# Check bits for SEC and SEC-DED words: limits and scaling

A memory word has $k\ge 1$ data bits and $r$ check bits, so $n=k+r$ bits are stored. The code is binary and linear, and errors may strike data and check bits alike. SEC means correction of any single flipped bit. SEC-DED means that any two flipped bits are, in addition, detected and not mistaken for a single error. The symbols $r_1(k)$ and $r_2(k)$ denote the smallest sufficient $r$ for SEC and SEC-DED.

## The two counting laws

The decoder forms an $r$-bit syndrome: the modulo-2 sum of those columns of the parity-check matrix that belong to flipped bits. Each check bit contributes a unit column.

**SEC.** The $n$ columns must be nonzero and distinct. There are $2^r-1$ nonzero columns, hence

$$2^r\ge k+r+1 .$$

The condition is also sufficient: take the $r$ unit columns for the check bits and any $k$ other nonzero columns for the data.

**SEC-DED.** The sum of two columns must also differ from every column. Let $S$ be the set of columns and $h$ one of them. Adding $h$ to every member of $S$ gives $n$ distinct syndromes, none of which lies in $S$. Two disjoint sets of size $n$ must fit into $2^r$ syndromes, so $2n\le 2^r$, or

$$2^{r-1}\ge k+r .$$

This is sufficient too. There are $2^{r-1}$ columns with an odd number of ones, including all unit columns, and the sum of two odd columns is even.

Replacing $r$ by $r-1$ in the SEC law gives the SEC-DED law. Therefore $r_2(k)=r_1(k)+1$ for every $k\ge1$.

## Dimensional analysis

Both $k$ and $r$ are pure numbers. The requirement covers every error pattern of a given size, whatever its probability, so no upset rate or time enters $r_1(k)$ or $r_2(k)$.

Time enters when one asks how often a word exceeds the correction capability. Let each cell flip independently at a constant rate $\lambda$, and let every word be checked and restored at intervals $T$. The one dimensionless group made from these two quantities is

$$a=\lambda T .$$

The probability of an uncorrectable word is then a function of $n$ and $a$.

## Narrow and wide words

Replace the integer $r$ by a real number $x\ge1$ that satisfies the SEC law with equality:

$$2^x=k+x+1,\qquad r_1=\lceil x\rceil .$$

Rounding up is valid because $2^x-x-1$ increases for $x\ge1$.

**Narrow limit.** At $k=1$ the solution is $x=2$. Differentiating the equation gives $(2^x\ln2-1)\,dx=dk$, so near this end

$$x= 2+\frac{k-1}{4\ln2-1}+O\big((k-1)^2\big).$$

**Wide limit.** Write $x=\log_2k+\delta$. Then $2^\delta=1+(\log_2k+1+\delta)/k$, and for $k\to\infty$

$$x\simeq\log_2k+\frac{\log_2k+1}{k\ln2}.$$

The count grows logarithmically, and the storage overhead $r/k$ falls as $(\log_2k)/k$ to leading order.

**Crossovers in the integer count.** With $r$ check bits, SEC serves at most $2^r-r-1$ data bits. The next check bit is needed at

$$k=2^r-r .$$

For $k=2^m$ with integer $m\ge2$, $m$ check bits fail because $2^m<2^m+m+1$. One more suffices because $2^m\ge m+2$. Hence $r_1=m+1$ and $r_2=m+2$.

## Short and long correction intervals

A cell is wrong at the end of the interval if it has flipped an odd number of times. For Poisson events this has probability

$$p=\frac{1-e^{-2a}}{2}.$$

The probability of two or more wrong bits in a word is

$$Q=1-(1-p)^n-np(1-p)^{n-1}.$$

**Short intervals.** Expansion in $a$ at fixed $n$ gives

$$Q=\frac{n(n-1)}2a^2\left[1-\frac{2(n+1)}3a+O(a^2)\right].$$

**Long intervals.** Put $u=e^{-2a}$, so that $p=(1-u)/2$. Expansion in $u$ gives

$$1-Q=2^{-n}\left[n+1+n(n-1)e^{-2a}+O(e^{-4a})\right].$$

**Crossovers in time.** The quadratic law reaches the upper bound $Q=1$ at

$$a_c=\sqrt{\frac{2}{n(n-1)}}=\frac{\sqrt2}{n}\left[1+\frac1{2n}+O(n^{-2})\right].$$

The two terms of the long-interval expansion are equal at

$$a_s=\frac12\ln\frac{n(n-1)}{n+1}.$$

The first value marks the end of quadratic growth, the second the approach to fully random words.

$a=\lambda T$ is varied in the plot of the full $Q$ and its quadratic law, with the word length fixed at $n=$ 39 stored bits. The two curves nearly coincide at small $a$ and separate before $a_c$. There the quadratic law crosses the upper bound, while the full $Q$ bends over and approaches one from below.

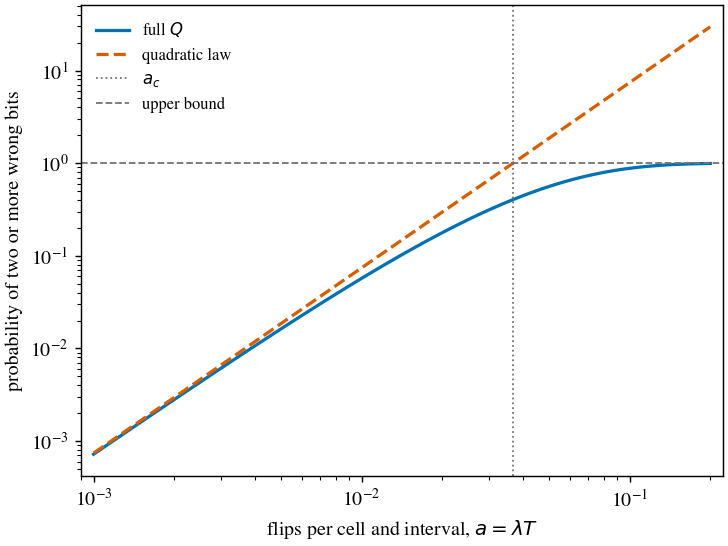

With SEC-DED, double errors are detected. The guarantee is first exceeded by triple errors, whose leading probability is $n(n-1)(n-2)a^3/6$. This is smaller than that of double errors by the factor $(n-2)a/3$.

## Word width at fixed memory size

A memory with $B$ data bits has $B/k$ words. For short intervals the mean number of uncorrectable words per unit time is

$$R=\frac Bk\frac{Q}{T}\simeq\frac{B\lambda^2T}{2}\left[k+2r-1+\frac{r(r-1)}k\right].$$

The bracket is $n(n-1)/k$ written out. For wide words $R$ grows linearly with $k$, with leading relative correction $(2r-1)/k$. The first term equals the correction $2r-1$ at $k=9$, where SEC-DED has $r=5$. Doubling the word width at large $k$ thus exchanges lower storage overhead for a higher rate of uncorrectable words.

## Numbers for an SRAM cache

For a 32-bit word the real solution is $x=$ 5.258; the wide-word formula gives 5.271. Rounding up yields

- SEC: 6 check bits, 38 stored bits;
- SEC-DED: 7 check bits, 39 stored bits.

These counts serve words of up to 57 data bits, so 25 data bits could be added before another check bit is needed.

The time-dependent numbers belong to a model cache with an assumed size $B=$ 8 × 10⁶ data bits, an assumed flip rate $\lambda=$ 10⁻¹⁵ s⁻¹ per cell and an assumed correction interval $T=$ 10⁵ s. Then $a=$ 1.00 × 10⁻¹⁰, which lies below $a_c=$ 0.0367. The quadratic law would reach one at $T=$ 3.67 × 10¹³ s. The relative correction $2(n+1)a/3$ is 2.67 × 10⁻⁹.

The table uses SEC-DED and the leading short-interval formula for $R$.

| Data bits | Check bits | Overhead in % | $R$ in s⁻¹ |
|---:|---:|---:|---:|
| 8 | 5 | 62.5 | 7.80 × 10⁻¹⁸ |
| 16 | 6 | 37.5 | 1.15 × 10⁻¹⁷ |
| 32 | 7 | 21.9 | 1.85 × 10⁻¹⁷ |
| 64 | 8 | 12.5 | 3.20 × 10⁻¹⁷ |
| 128 | 9 | 7.03 | 5.82 × 10⁻¹⁷ |

Going from 32-bit to 64-bit words multiplies the check storage by 0.571 and the rate of uncorrectable words by 1.72. Since $R\propto T$ in this regime, dividing the correction interval by the latter factor restores the rate of the 32-bit design.